From four spin orbitals to one qubit: Li₂ in a σg, σu active space

1. The model

Two lithium nuclei are clamped in place, and the electrons obey the nonrelativistic, spin-free Hamiltonian with Coulomb repulsion. Four of the six electrons are frozen in two doubly occupied core orbitals, the even and odd combinations of the 1s functions. The other two move in two fixed, real, orthonormal orbitals that are orthogonal to the core: g, of σg symmetry, and u, of σu symmetry. Inversion through the bond midpoint leaves g unchanged and reverses the sign of u. These premises define the model. At each "Predict", work out an answer before reading on.

The frozen core contributes a constant E_c, in which we include the nuclear repulsion. It also adds its Coulomb and exchange fields to the one-electron operator h, which remains symmetric under inversion. With φ_g = g and φ_u = u, the two-electron integrals are

(pq|rs) = (e²/4πε₀) ∫∫ φ_p(x) φ_q(x) φ_r(y) φ_s(y) / |x − y| d³x d³y.

In terms of fermion creation and annihilation operators the Hamiltonian is

H = E_c + Σ h_pq a†_pσ a_qσ + ½ Σ (pq|rs) a†_pσ a†_rτ a_sτ a_qσ,   (1)

where p, q, r, s run over g and u, and σ, τ over the spins ↑ and ↓.

Predict: which integrals survive the inversion symmetry?

An integral with an odd number of factors u changes sign under inversion and therefore vanishes. Six distinct integrals remain:

h_g = h_gg, h_u = h_uu,
J_g = (gg|gg), J_u = (uu|uu), J = (gg|uu), K = (gu|gu).

K is the g–u exchange integral. Since the orbitals are real, it also equals (gu|ug), (ug|gu) and (ug|ug). It is the Coulomb integral of the density g·u with itself. The Fourier transform of 1/|x| is 4π/k², which is positive, so such a self-integral is positive for any nonzero density. We take g·u to be nonzero, and so K > 0.

Number the four spin orbitals, or modes, with the up spins first:

0 = g↑, 1 = u↑, 2 = g↓, 3 = u↓.

Let n_j = a_j†a_j. The basis state |n₀, n₁, n₂, n₃⟩ is made by applying the creation operators of the occupied modes, written from left to right in ascending order, to the empty active space |vac⟩. There are 16 such states. The electron numbers are N↑ = n₀ + n₁, N↓ = n₂ + n₃ and N = N↑ + N↓.

For opposite spins, the two-electron terms of (1) combine into Σ (pq|rs) a†_p↑ a_q↑ a†_r↓ a_s↓. Two electrons of equal spin must occupy g and u, and their direct and exchange terms give J − K. Hence

H = E_c + h_g(n₀ + n₂) + h_u(n₁ + n₃) + J_g n₀n₂ + J_u n₁n₃
  + J(n₀n₃ + n₁n₂) + (J − K)(n₀n₁ + n₂n₃) + K T↑T↓,   (2)

where T↑ = a₀†a₁ + a₁†a₀ and T↓ = a₂†a₃ + a₃†a₂ each move one electron between g and u.

2. The Jordan–Wigner strings

Give each mode a qubit, with |0⟩ empty and |1⟩ occupied. The Pauli operators are fixed by Z|0⟩ = |0⟩, Z|1⟩ = −|1⟩, X|0⟩ = |1⟩, X|1⟩ = |0⟩ and Y = iXZ. A Pauli string is a product with one of 1, X, Y, Z on each qubit, and we count the identity as a string. Different strings are orthogonal under the trace, so the expansion of an operator in strings is unique.

The Jordan–Wigner mapping is

a_j = Z₀ ⋯ Z_(j−1) (X_j + iY_j)/2,   n_j = (1 − Z_j)/2.   (3)

The factors Z supply a minus sign for each occupied mode before j, which makes operators of different modes anticommute.

Predict: how many different strings does (2) contain? Count the diagonal terms and the term K T↑T↓ separately.

The diagonal terms contain single occupations and all six pairs of occupations. They give the identity, four strings Z_j and six strings Z_jZ_k.

For the last term, use (X − iY)Z = X − iY to get a₀†a₁ = (X₀ − iY₀)(X₁ + iY₁)/4. Adding the adjoint cancels the mixed products and leaves T↑ = (X₀X₁ + Y₀Y₁)/2. In a₂†a₃ the factor Z₀Z₁ appears twice and drops out, so T↓ = (X₂X₃ + Y₂Y₃)/2. The product T↑T↓ has four strings. Collecting terms,

H_JW = c + z_g(Z₀ + Z₂) + z_u(Z₁ + Z₃)
  + (J_g/4) Z₀Z₂ + (J_u/4) Z₁Z₃ + (J/4)(Z₀Z₃ + Z₁Z₂)
  + ((J − K)/4)(Z₀Z₁ + Z₂Z₃)
  + (K/4)(X₀X₁ + Y₀Y₁)(X₂X₃ + Y₂Y₃),   (4)

with

c = E_c + h_g + h_u + (J_g + J_u)/4 + J − K/2,
z_g = −h_g/2 − (J_g + 2J − K)/4,
z_u = −h_u/2 − (J_u + 2J − K)/4.

We take all the coefficients in (4) to be nonzero. The count is then 1 + 4 + 6 + 4 = 15 strings, the identity included.

3. Finding the symmetries

Predict: how many independent Pauli strings commute with H_JW?

Two strings either commute or anticommute. Conjugating H_JW with a string S reverses the sign of each term that anticommutes with S. Because the expansion is unique, S commutes with H_JW if and only if it commutes with each of the 15 terms.

To commute with all four Z_j, the string S can contain no X or Y. To commute with the four strings of the exchange term, which have X or Y on every qubit, it must contain an even number of factors Z. Eight strings meet both conditions, and they are the products of three independent ones:

Z₀Z₁ = (−1)^N↑,   Z₀Z₁Z₂Z₃ = (−1)^N,   P = Z₁Z₃.   (5)

The first two are the parities of N↑ and N. The third is inversion, since each electron in u contributes a factor −1. We call states with P = +1 gerade and those with P = −1 ungerade.

Fixing the three signs divides the 16 states into eight sectors of two states each, and two states make one qubit. No single qubit of (4) has a conserved value, however, because the exchange term flips all four. The next step is to store each conserved sign on a qubit of its own. Such a qubit can be replaced by its eigenvalue, an operation called tapering.

4. The parity encoding removes two qubits

Relabel the basis states, without any change of phase, by the running sums

p₀ = n₀, p₁ = n₀ + n₁, p₂ = n₀ + n₁ + n₂, p₃ = n₀ + n₁ + n₂ + n₃,

all taken modulo 2. The map is invertible, since n_j = p_(j−1) + p_j modulo 2 for j ≥ 1. It permutes the basis and so preserves the spectrum. From here on, qubit j holds p_j.

Predict: which two qubits now have conserved values, and what becomes of T↑?

Qubit 1 holds the parity of N↑, because the up spins were numbered first. Qubit 3 holds the parity of N. The inverse map translates the old Z operators into the new ones:

Z₀ → Z₀, Z₁ → Z₀Z₁, Z₂ → Z₁Z₂, Z₃ → Z₂Z₃.

T↑ vanishes unless there is one up electron, which means p₁ = 1. On such states it exchanges n₀ and n₁ with amplitude +1, which flips p₀ and leaves the other sums alone. Likewise T↓ vanishes unless p₁ and p₃ differ, and then it flips p₂. Therefore

T↑ → X₀(1 − Z₁)/2,   T↓ → X₂(1 − Z₁Z₃)/2,

and (4) becomes

H_P = c + z_g(Z₀ + Z₁Z₂) + z_u(Z₀Z₁ + Z₂Z₃)
  + (J_g/4) Z₀Z₁Z₂ + (J_u/4) Z₀Z₁Z₂Z₃ + (J/4)(Z₀Z₂Z₃ + Z₀Z₂)
  + ((J − K)/4)(Z₁ + Z₁Z₃)
  + (K/4) X₀X₂(1 − Z₁)(1 − Z₁Z₃).   (6)

No X or Y acts on qubit 1 or qubit 3.

Predict: which eigenvalues must replace Z₁ and Z₃ for one electron of each spin, and what is then the coefficient of X₀X₂?

N↑ is odd and N is even, so Z₁ = −1 and Z₃ = +1. Conversely, these signs make both N↑ and N↓ odd. Neither number can exceed 2, so both equal 1, and the sector contains no state with another electron number. Each bracket in the last line of (6) equals 2, so the four strings of weight K/4 merge into one of weight K. The two-qubit Hamiltonian has five strings:

H₂ = d₀ + d₁(Z₀ − Z₂) + d₂ Z₀Z₂ + K X₀X₂,   (7)

with

d₀ = c − (J − K)/2 = E_c + h_g + h_u + (J_g + J_u)/4 + J/2,
d₁ = z_g − z_u = (h_u − h_g)/2 + (J_u − J_g)/4,
d₂ = J/2 − (J_g + J_u)/4.

Its four basis states are these determinants, each shown with its occupation label and then its parity label:

g↑g↓: |1, 0, 1, 0⟩ → |1, 1, 0, 0⟩, gerade, diagonal energy E_g
u↑u↓: |0, 1, 0, 1⟩ → |0, 1, 1, 0⟩, gerade, diagonal energy E_u
g↑u↓: |1, 0, 0, 1⟩ → |1, 1, 1, 0⟩, ungerade, diagonal energy E_o
u↑g↓: |0, 1, 1, 0⟩ → |0, 1, 0, 0⟩, ungerade, diagonal energy E_o

Reading the diagonal energies first from (7) and then from (2) gives

E_g = d₀ − 2d₁ − d₂ = E_c + 2h_g + J_g,
E_u = d₀ + 2d₁ − d₂ = E_c + 2h_u + J_u,
E_o = d₀ + d₂ = E_c + h_g + h_u + J.

The subscripts of E_g and E_u name the doubly occupied orbital; both determinants are gerade. The subscript o stands for open shell.

5. Inversion removes a third qubit

Predict: what is the inversion operator on the two remaining qubits? Keep track of its sign.

In the parity encoding the operator P of (5) becomes Z₀Z₁Z₂Z₃. With Z₁ = −1 and Z₃ = +1 this is P = −Z₀Z₂. The gerade states are those in which p₀ and p₂ differ, as the list of determinants confirms.

Relabel once more, storing p₀ + p₂ modulo 2 on qubit 0 and leaving p₂ on qubit 2. This is a controlled-NOT with qubit 2 as control and qubit 0 as target. It sends Z₀Z₂ to Z₀ and Z₀ to Z₀Z₂, and it leaves Z₂ unchanged. Flipping both p₀ and p₂ does not change their sum, so X₀X₂ goes to X₂. Equation (7) becomes

H₂′ = d₀ + d₂ Z₀ + d₁(Z₀ − 1) Z₂ + K X₂,   (8)

and inversion is now P = −Z₀. For the gerade sector put Z₀ = −1 and drop the index of the last qubit:

H₁ = g₀ + g₁ Z + K X,   (9)

g₀ = d₀ − d₂ = (E_g + E_u)/2,
g₁ = −2d₁ = (E_g − E_u)/2.

The state |0⟩ of this qubit is the determinant g↑g↓, and |1⟩ is u↑u↓. The operator X moves the electron pair from one orbital to the other, and the amplitude for doing so is the exchange integral K. Each step was a permutation of basis states or a restriction to an invariant subspace, so both eigenvalues of (9) are eigenvalues of (1).

6. Solution in closed form

Predict: what is the square of g₁Z + KX?

Since Z² = X² = 1 and ZX + XZ = 0, the square is (g₁² + K²) times the identity. The operator is traceless, so its eigenvalues are +R and −R, where

R = √(Δ²/4 + K²),   Δ = E_u − E_g.

The two gerade energies are E₊ = g₀ + R and E₋ = g₀ − R. Written out, the lower one is

E₋ = (E_g + E_u)/2 − √(((E_u − E_g)/2)² + K²).   (10)

Both states are spin singlets, being combinations of closed-shell determinants.

To find the lower state, write it as cos θ |0⟩ + sin θ |1⟩. Then ⟨Z⟩ = cos 2θ and ⟨X⟩ = sin 2θ, and the energy is g₀ + g₁ cos 2θ + K sin 2θ.

Predict: do the two determinants enter with the same sign or with opposite signs?

The energy is lowest when the unit vector (cos 2θ, sin 2θ) points opposite to (g₁, K):

cos 2θ = Δ/(2R),   sin 2θ = −K/R.

Because K > 0, the product sin θ cos θ is negative, and the signs are opposite. The weight of u↑u↓ is

w_u = sin²θ = (1 − Δ/(2R))/2.

To interpret the sign, form the orbitals A = (g + u)/√2 and B = (g − u)/√2, which inversion carries into each other. The spatial wavefunction is cos θ g(x)g(y) + sin θ u(x)u(y). In it, A(x)A(y) and B(x)B(y) each have the amplitude (cos θ + sin θ)/2. The probability that both electrons are in A or both in B is therefore

w_same = (1 + ⟨X⟩)/2 = (1 − K/R)/2.

The single determinant g↑g↓ has w_same = 1/2. Admixing u↑u↓ with the opposite sign lowers this probability, and at Δ = 0 it reaches zero while w_u reaches 1/2.

7. The model with numbers

Take the following assumed parameters. The results that follow belong to this model and are not data for the real Li₂ molecule.

E_c = 5.0 eV, h_g = -11.5 eV, h_u = -9.5 eV,
J_g = 6.2 eV, J_u = 5.4 eV, J = 5.6 eV, K = 1.2 eV.

The 15 strings of (4) then have these coefficients:

identity: -8.10 eV
Z₀ and Z₂: 1.70 eV each
Z₁ and Z₃: 0.90 eV each
Z₀Z₂: 1.55 eV
Z₁Z₃: 1.35 eV
Z₀Z₃ and Z₁Z₂: 1.40 eV each
Z₀Z₁ and Z₂Z₃: 1.10 eV each
the four exchange strings: 0.30 eV each

The two-qubit form (7) has d₀ = -10.30 eV, d₁ = 0.80 eV and d₂ = -0.10 eV. The one-qubit form (9) has g₀ = -10.20 eV and g₁ = -1.60 eV. The closed-shell determinants lie at E_g = -11.80 eV and E_u = -8.60 eV, so Δ = 3.20 eV.

Predict: how far below E_g does the lower gerade state lie, and how much of it is u↑u↓?

Here R = 2.00 eV, which gives E₋ = -12.20 eV and E₊ = -8.20 eV. The lowering is E_g − E₋ = R − Δ/2 = 0.40 eV. The amplitudes are cos θ = 0.949 and sin θ = -0.316, so w_u = 0.100 and w_same = 0.200.

Since ⟨Z⟩ = 1 − 2w_u, equation (9) splits the energy change into two parts:

E₋ − E_g = Δ·w_u + K⟨X⟩.

Occupying u↑u↓ costs Δ·w_u = 0.32 eV, and the pair transfer contributes K⟨X⟩ = -0.72 eV. Their sum is -0.40 eV, in agreement with (10).

8. The sectors that were set aside

Two electrons in four spin orbitals have six states, and (9) describes two of them.

Predict: what does (8) become in the ungerade sector, and where are the last two states?

With Z₀ = +1 the term in d₁ vanishes, and the Hamiltonian is E_o + K X. Its eigenvalues are

E_T = E_o − K for X = −1,   E_S = E_o + K for X = +1.

The last two states, g↑u↑ and g↓u↓, have even N↑, so they lie in the sector Z₁ = Z₃ = +1 of (6). By (2), each has the energy E_c + h_g + h_u + J − K = E_T. Applying the spin-lowering operator a₂†a₀ + a₃†a₁ to a₀†a₁†|vac⟩ gives (a₀†a₃† − a₁†a₂†)|vac⟩, which is the state with X = −1. The three states at E_T thus form a triplet, and the remaining state at E_S is an ungerade singlet.

With the assumed parameters, the two-electron spectrum in ascending order is

gerade singlet: E₋ = -12.20 eV
ungerade triplet, three states: E_T = -11.60 eV
ungerade singlet: E_S = -9.20 eV
gerade singlet: E₊ = -8.20 eV

Numerical diagonalisation of the 16 × 16 matrix of (1) gives these same six values for its states with N = 2.

Predict: is (10) the lowest two-electron energy for every choice of the integrals?

Because E₊ > E₋ and E_S > E_T, the answer depends on the difference

E_T − E₋ = R − K + 2d₂.

Now −4d₂ = J_g + J_u − 2J is the Coulomb self-integral of the density g² − u², so d₂ ≤ 0. The gerade singlet lies below the triplet when R > K − 2d₂. Squaring both sides gives the condition

|Δ| > Δ_c = 4√(d₂(d₂ − K)).   (11)

In the model Δ_c = 1.44 eV. Changing h_u alone changes Δ and leaves K and d₂ fixed, with these results:

Δ = 0.5 eV: w_u = 0.398, w_same = 0.011, E_T − E₋ = -0.174 eV
Δ = 2.0 eV: w_u = 0.180, w_same = 0.116, E_T − E₋ = 0.162 eV
Δ = 3.2 eV: w_u = 0.100, w_same = 0.200, E_T − E₋ = 0.600 eV
Δ = 10.0 eV: w_u = 0.014, w_same = 0.383, E_T − E₋ = 3.742 eV

In the first row the triplet is lowest. Equation (10) is still the lowest gerade two-electron energy there, but finding the two-electron ground state requires a comparison between sectors.

The gerade singlet E₋ drops below the triplet at Δ_c = 1.44 eV and is the two-electron ground state for all larger Δ, including the assumed Δ = 3.2 eV. The figure shows the two-electron levels measured from g₀, the mean of E_g and E_u, as h_u alone is changed, with K = 1.2 eV and the other integrals held at their assumed values. On this scale the ungerade levels are flat, while the gerade singlets lie at ±R and come closest, at ±K, where Δ vanishes.

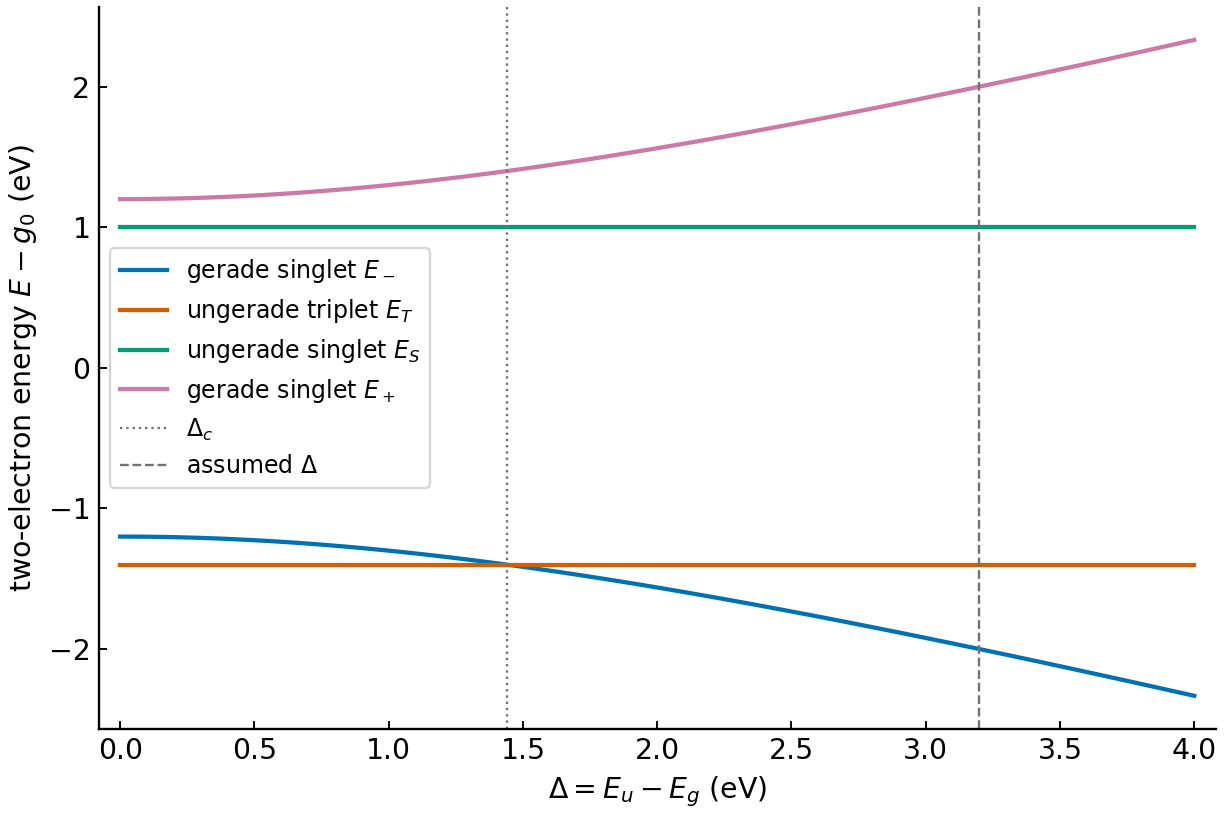

9. Comparison with the general statement

Let a Hamiltonian on n qubits commute with k strings made of factors Z, none of which is a product of the others. Each string equals −1 raised to a sum of bits. These k sums are linearly independent modulo 2, so they can be completed to a set of n independent sums, which serve as new bits. In the new basis the Hamiltonian commutes with Z on k separate qubits. By the argument of section 3, none of its strings has X or Y on those qubits. Replacing the k operators Z by ±1 gives 2^k Hamiltonians on n − k qubits, whose spectra together make up the original spectrum.

Now take M spatial orbitals of definite inversion parity, at least one even and one odd, with a spin-free, inversion-symmetric Hamiltonian of the form (1). The parities of N↑ and N and the inversion are three independent strings of this kind, so 2M qubits reduce to 2M − 3. The smallest case is M = 2, where the new bits were the running sums of section 4 followed by the controlled-NOT of section 5.

Predict: add a second even orbital, so that M = 3. Does the sector with odd N↑, even N and P = +1 still consist of two-electron states alone?

The sector has three qubits and eight states. With one electron of each spin, four gerade determinants have both electrons in even orbitals and one has both in the odd orbital, which makes five. The other three states have (N↑, N↓) = (3, 1), (1, 3) and (3, 3). Tapering fixes the parities of the electron numbers, and for M = 3 an odd N↑ or N↓ can be 1 or 3. For M = 2, odd N↑ and odd N↓ must both equal 1, and the sector with these parities and P = +1 consists of the two determinants g↑g↓ and u↑u↓ on which H₁ = g₀ + g₁Z + KX acts.